\section*{Mean velocity of a ballistic flight up to the intervalley threshold}

I want the mean velocity of an electron that starts at rest in a III--V channel and flies without scattering until it has enough energy to leave the central valley. The claim I derive twice is
\begin{equation}
L=\frac{\Delta}{qF},\qquad
\bar v=\frac{L}{T}=\sqrt{\frac{\Delta}{2m(1+\alpha\Delta)}} ,
\label{eq:claim}
\end{equation}
where $L$ is the length of the flight and $T$ its duration. The field $F$ sets $L$ and $T$ but drops out of $\bar v$.

\textbf{Conventions.} The elementary charge is $q>0$, and $F>0$ is the magnitude of a field that is constant in space and time. The $x$ axis points along the force on the electron, so the force is $+qF$. The crystal momentum along $x$ is $p$, and the transverse momentum is zero at the start and stays zero. The band energy $E$ is counted from the bottom of the central valley and obeys
\begin{equation}
E(1+\alpha E)=\frac{p^2}{2m},\qquad \alpha\ge 0,
\label{eq:kane}
\end{equation}
with $m$ the mass at the band edge. The flight ends when $E=\Delta$. I set $\Delta$ equal to the separation between the central valley and the next one, which leaves the phonon energy out of the threshold. The momentum at the threshold follows from (\ref{eq:kane}):
\begin{equation}
p_\Delta=\sqrt{2m\Delta(1+\alpha\Delta)} .
\label{eq:pd}
\end{equation}

\section*{Route 1: solve the trajectory}

Here I follow one electron in time. Its equations of motion are
\begin{equation}
\frac{dp}{dt}=qF,\qquad \frac{dx}{dt}=v=\frac{dE}{dp},
\label{eq:motion}
\end{equation}
with $x=0$ and $p=0$ at $t=0$. Hence $p=qFt$.

I take $\alpha>0$ first. Multiplying (\ref{eq:kane}) by $4\alpha$ and adding 1 completes the square:
\begin{equation}
(1+2\alpha E)^2=1+\frac{2\alpha p^2}{m}.
\label{eq:square}
\end{equation}
This is a hyperbola, so I describe the state of the electron by one parameter $\theta\ge 0$:
\begin{equation}
1+2\alpha E=\cosh\theta,\qquad p=\sqrt{\frac{m}{2\alpha}}\,\sinh\theta .
\label{eq:theta}
\end{equation}
The start is $\theta=0$. The velocity is the ratio of the two derivatives with respect to $\theta$:
\begin{equation}
v=\frac{dE/d\theta}{dp/d\theta}
=\frac{\sinh\theta/(2\alpha)}{\sqrt{m/(2\alpha)}\,\cosh\theta}
=s\tanh\theta,\qquad s=\frac{1}{\sqrt{2m\alpha}} .
\label{eq:v}
\end{equation}
From $dt=dp/(qF)$ I get the time element
\begin{equation}
dt=\frac{1}{qF}\sqrt{\frac{m}{2\alpha}}\,\cosh\theta\,d\theta .
\end{equation}
The product of the prefactors is $s\sqrt{m/(2\alpha)}=1/(2\alpha)$, so the position is
\begin{equation}
x=\int v\,dt=\frac{1}{2\alpha qF}\int_0^{\theta}\sinh\theta'\,d\theta'
=\frac{\cosh\theta-1}{2\alpha qF}.
\label{eq:x}
\end{equation}
The flight ends at $\theta_\Delta$, where $\cosh\theta_\Delta=1+2\alpha\Delta$. Inserting this in (\ref{eq:x}) gives $L=\Delta/(qF)$, the first part of the claim. The duration is
\begin{equation}
T=\frac{1}{qF}\sqrt{\frac{m}{2\alpha}}\,\sinh\theta_\Delta .
\end{equation}
Dividing length by duration, I find
\begin{equation}
\bar v=s\,\frac{\cosh\theta_\Delta-1}{\sinh\theta_\Delta}
=s\tanh\frac{\theta_\Delta}{2}.
\label{eq:half}
\end{equation}
The half-angle identity turns this back into energies:
\begin{equation}
\tanh^2\frac{\theta_\Delta}{2}
=\frac{\cosh\theta_\Delta-1}{\cosh\theta_\Delta+1}
=\frac{\alpha\Delta}{1+\alpha\Delta}.
\end{equation}
With $s^2=1/(2m\alpha)$ this is
\begin{equation}
\bar v^{\,2}=\frac{1}{2m\alpha}\,\frac{\alpha\Delta}{1+\alpha\Delta}
=\frac{\Delta}{2m(1+\alpha\Delta)} ,
\end{equation}
which is (\ref{eq:claim}). Letting $\alpha\to0$ gives $\sqrt{\Delta/(2m)}$, the mean velocity for a parabolic band.

The trajectory also gives the velocity at the end of the flight, $v_\Delta=s\tanh\theta_\Delta$. Since $\tanh\theta$ rises with $\theta$, this is the largest velocity of the flight. The double-angle formula yields
\begin{equation}
\frac{\bar v}{v_\Delta}=\frac{1}{2}\left(1+\tanh^2\frac{\theta_\Delta}{2}\right)
=\frac{1+2\alpha\Delta}{2(1+\alpha\Delta)} .
\label{eq:ratio}
\end{equation}
For a parabolic band the ratio is $1/2$. It grows towards 1 as $\alpha\Delta$ grows, because the velocity then spends more of the flight close to its ceiling $s$.

\section*{Route 2: balance a steady stream}

Now I solve no trajectory. I inject electrons at rest at $x=0$ at a constant rate $G$ and remove each one when it reaches $p_\Delta$. The electrons don't interact, and the stream is stationary. Let $f(p)\,dp$ be the number of electrons in the channel with momentum in $dp$, whatever their position. The collisionless Boltzmann equation, integrated over position, reads
\begin{equation}
qF\,\frac{df}{dp}=G\,\delta(p)-G\,\delta(p-p_\Delta).
\label{eq:boltz}
\end{equation}
The spatial streaming term has integrated to zero because the stream occupies a finite region. The two rates are equal because the number of electrons is stationary. With $f=0$ for $p<0$, the solution is flat:
\begin{equation}
f(p)=\frac{G}{qF}\quad (0<p<p_\Delta),\qquad f(p)=0\ \text{elsewhere}.
\label{eq:flat}
\end{equation}

Three balances now give the result. The first is for the number of electrons in the channel:
\begin{equation}
N=\int f\,dp=\frac{G\,p_\Delta}{qF}.
\end{equation}
By Little's law, the mean residence time in a stationary stream is the number present divided by the injection rate, so
\begin{equation}
T=\frac{N}{G}=\frac{p_\Delta}{qF}.
\label{eq:T2}
\end{equation}
The second is for the sum of all velocities in the channel:
\begin{equation}
S=\int f\,v\,dp=\frac{G}{qF}\int_0^{p_\Delta}\frac{dE}{dp}\,dp=\frac{G\Delta}{qF}.
\label{eq:S}
\end{equation}
The third is for the sum $X$ of all positions. It grows by motion at the rate $S$, gains $G\cdot 0$ from injection at $x=0$, and loses $GL$ by removal at the mean exit position $L$. Stationarity requires
\begin{equation}
\frac{dX}{dt}=S-GL=0\quad\Rightarrow\quad L=\frac{S}{G}=\frac{\Delta}{qF}.
\label{eq:L2}
\end{equation}
All electrons start in the same state and feel the same force, so these means are also the values for each single flight. The mean velocity is therefore
\begin{equation}
\bar v=\frac{L}{T}=\frac{\Delta}{p_\Delta}.
\label{eq:chord}
\end{equation}
The dispersion enters here through (\ref{eq:pd}):
\begin{equation}
\bar v=\frac{\Delta}{\sqrt{2m\Delta(1+\alpha\Delta)}}
=\sqrt{\frac{\Delta}{2m(1+\alpha\Delta)}} .
\end{equation}
This agrees with route 1. Equation (\ref{eq:chord}) also has a geometric meaning: $\bar v$ is the slope of the chord from the origin to the threshold point on the curve $E(p)$. The field fixes how fast the electron runs along that curve, and the slope of the chord doesn't depend on it.

\section*{Numbers for a model channel}

I use a model III--V channel with assumed parameters: a valley separation $\Delta$ of 0.55 eV, a mass $m$ of 0.04 free-electron masses and a nonparabolicity $\alpha$ of 1.2 per eV. Then $\alpha\Delta$ is 0.660, and the mean velocity is 853 nm/ps. The same mass with $\alpha=0$ would give 1100 nm/ps, larger by the factor $\sqrt{1+\alpha\Delta}$. The velocity at the threshold is 1220 nm/ps, and the ceiling $s$ is 1350 nm/ps. For three chosen fields I get:

\begin{center}
\begin{tabular}{cccc}
$F$ (kV/cm) & $L$ (nm) & $T$ (ps) & $L/T$ (nm/ps)\\
\hline
10 & 550 & 0.644 & 853\\
20 & 275 & 0.322 & 853\\
50 & 110 & 0.129 & 853\\
\end{tabular}
\end{center}

A stronger field shortens the flight and its duration by the same factor, so the last column stays the same.

The valley separation $\Delta$ is varied in the figure, with $m$ held at 0.04 free-electron masses and $\alpha$ at 1.2 per eV. The mean velocity $\bar v$ and the threshold velocity $v_\Delta$ both stay below the ceiling $s$, which $v_\Delta$ approaches much sooner. The parabolic mean stays close to $\bar v$ only for small $\Delta$ and passes the ceiling at $\alpha\Delta=1$, that is at 0.833 eV.

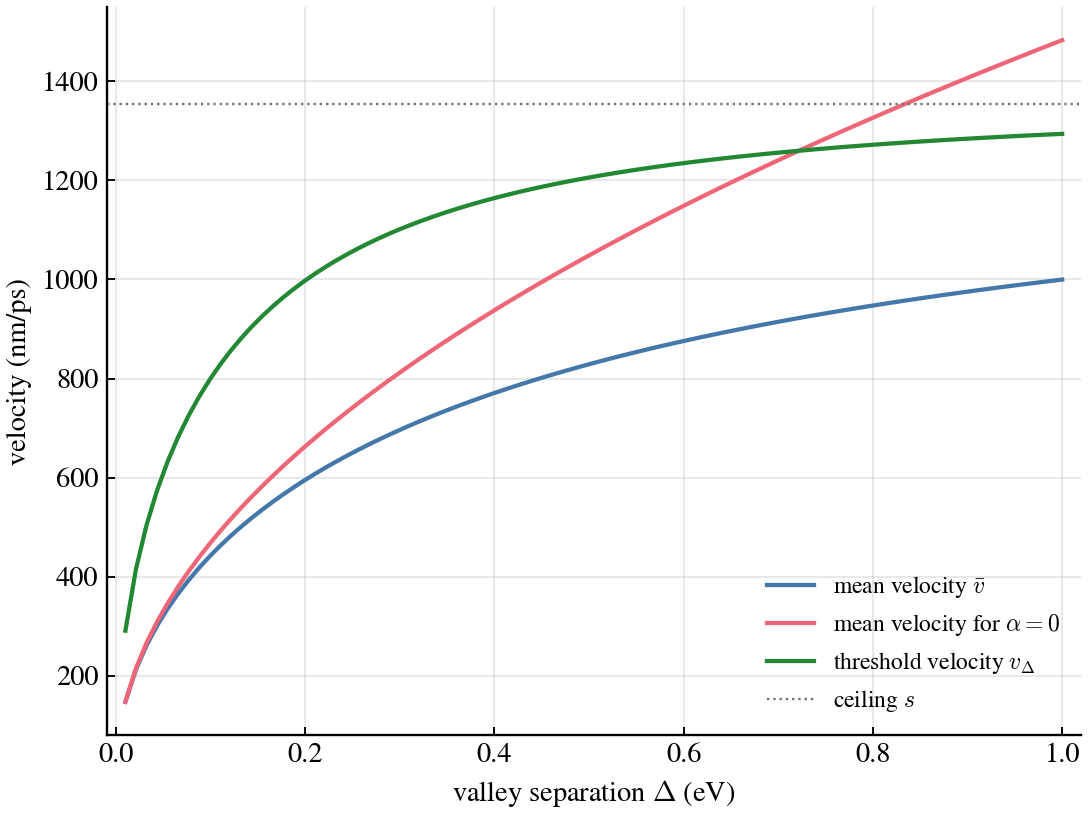

\section*{What each route assumes}

\textbf{Both routes} assume semiclassical motion, $dp/dt=qF$ and $v=dE/dp$, in a constant field. They also assume a start at rest, no scattering below $\Delta$, and an end of the flight at $E=\Delta$.

\textbf{Route 1} assumes the dispersion (\ref{eq:kane}) from the start, because the parameter $\theta$ comes from its hyperbola. It needs $\alpha>0$ and reaches the parabolic band as a limit. In return it gives the position and velocity at each moment of the flight.

\textbf{Route 2} assumes a stationary stream of electrons that don't interact, and identical flights, so that stream averages describe one electron. Up to (\ref{eq:chord}) it needs no particular dispersion: a differentiable $E(p)$ with $E(0)=0$ that rises steadily to $\Delta$ at $p_\Delta$ is enough. It covers $\alpha=0$ without a limit.

Two of the shared premises can be relaxed with the same tools, and this shows what they do. I need the curvature of the band, which follows from (\ref{eq:square}):
\begin{equation}
\frac{d^2E}{dp^2}=\frac{1}{m}\left(1+\frac{2\alpha p^2}{m}\right)^{-3/2}>0 .
\label{eq:convex}
\end{equation}
The curve $E(p)$ is convex, so the slope of a chord grows when either end moves to larger $p$.

\textit{Start at rest.} If the electron enters with energy $E_0$ and momentum $p_0>0$ along the force, its length is $(\Delta-E_0)/(qF)$ and its duration is $(p_\Delta-p_0)/(qF)$. The mean velocity becomes
\begin{equation}
\bar v_0=\frac{\Delta-E_0}{p_\Delta-p_0}>\bar v .
\end{equation}
It is still independent of the field. For an assumed entry energy of 0.05 eV the model gives 1020 nm/ps.

\textit{Constant field.} Let the field be $F_1$ until the electron has energy $E_1$ and momentum $p_1$, and $F_2$ from there to the threshold. Adding the lengths and durations of the two parts gives
\begin{equation}
\bar v_{12}=\frac{E_1/F_1+(\Delta-E_1)/F_2}{p_1/F_1+(p_\Delta-p_1)/F_2}.
\label{eq:two}
\end{equation}
This is the average of two chord slopes, weighted by the time spent on each part. The first slope is the smaller one by (\ref{eq:convex}). A weak field at the start gives it more weight and lowers the mean, while a strong field at the start raises it. With an assumed switch at 0.25 eV, the order 10 then 50 kV/cm gives 710 nm/ps, and the reverse order gives 1040 nm/ps. Independence of the field therefore means independence of the magnitude of a uniform field. The shape of a nonuniform field does enter the mean velocity, and (\ref{eq:two}) returns to $\Delta/p_\Delta$ when $F_1=F_2$.